# Plan: two islands, one gate curve

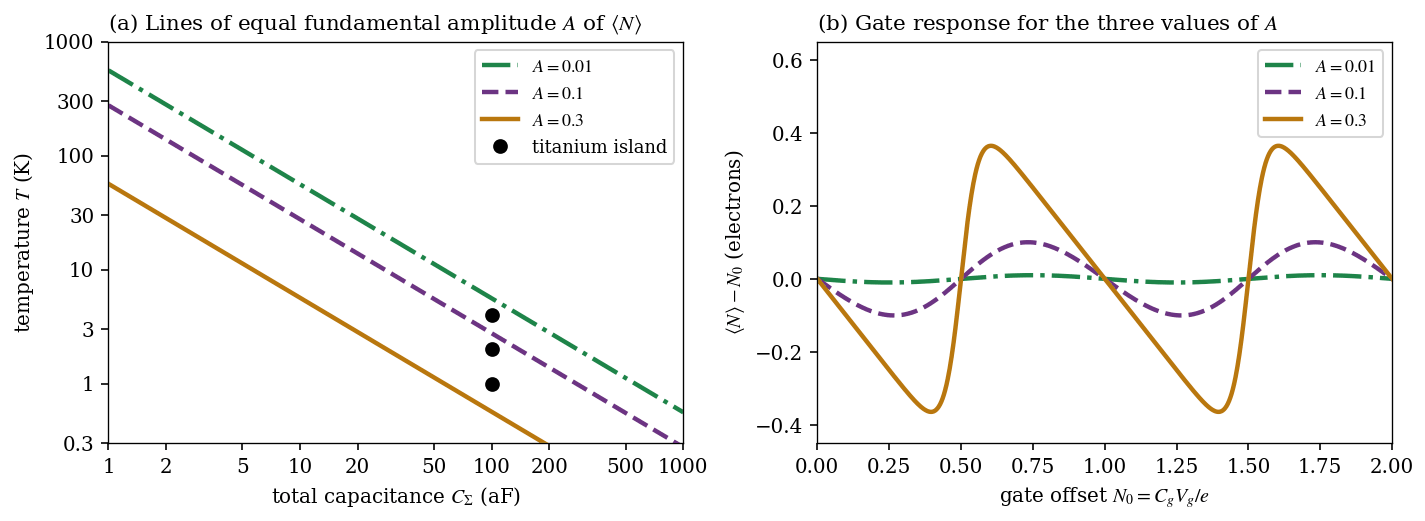

**What we will test.** A small metal island holds whole electrons, while a gate sets the number $N_0$ it would hold if charge were continuous. The lines come from a thermal-equilibrium model that neglects the effect of tunnelling. $A$ is the amplitude of the once-per-electron sine wave in the mean number $\langle N\rangle$.

Follow any line in panel (a) from 10 to 100 aF: the temperature falls tenfold too. So $A$ is fixed by the product $T C_\Sigma$. The reason is that heat, $kT$, competes with a charging energy proportional to $1/C_\Sigma$.

**Measurements.** Use a calibrated charge detector and plot each gate sweep against $N_0$.

1. Measure a 100 aF titanium island at 2 K, the middle black dot.
2. Measure a 50 aF island at 4 K. Find this point in panel (a): which two lines enclose it?
3. As a control, measure the 100 aF island at 4 K, the top dot.

Runs 1 and 2 share the product 200 K aF, so their whole curves should coincide, between the matching pair in panel (b). Run 3 should be flatter than the purple curve.

**If runs 1 and 2 disagree.** Stray capacitance to the surroundings is a likely cause. Suppose it adds 10 aF to each island. The products become $110\times2=220$ and $60\times4=240$ K aF, so the smaller island gives the weaker wave. Cool it until the curves match, here at $220/60\approx3.7$ K. That matching temperature reveals the stray capacitance, provided it is equal for both islands and the electrons are as cold as the thermometer says. Electrons running warm in run 2 would also weaken its wave.

**Your design.** Choose an island that gives $A=0.1$ in liquid nitrogen, at 77 K. Read the purple line's temperature at 1 aF and divide by 77: the result is the largest total capacitance, in aF, that you can allow, strays included.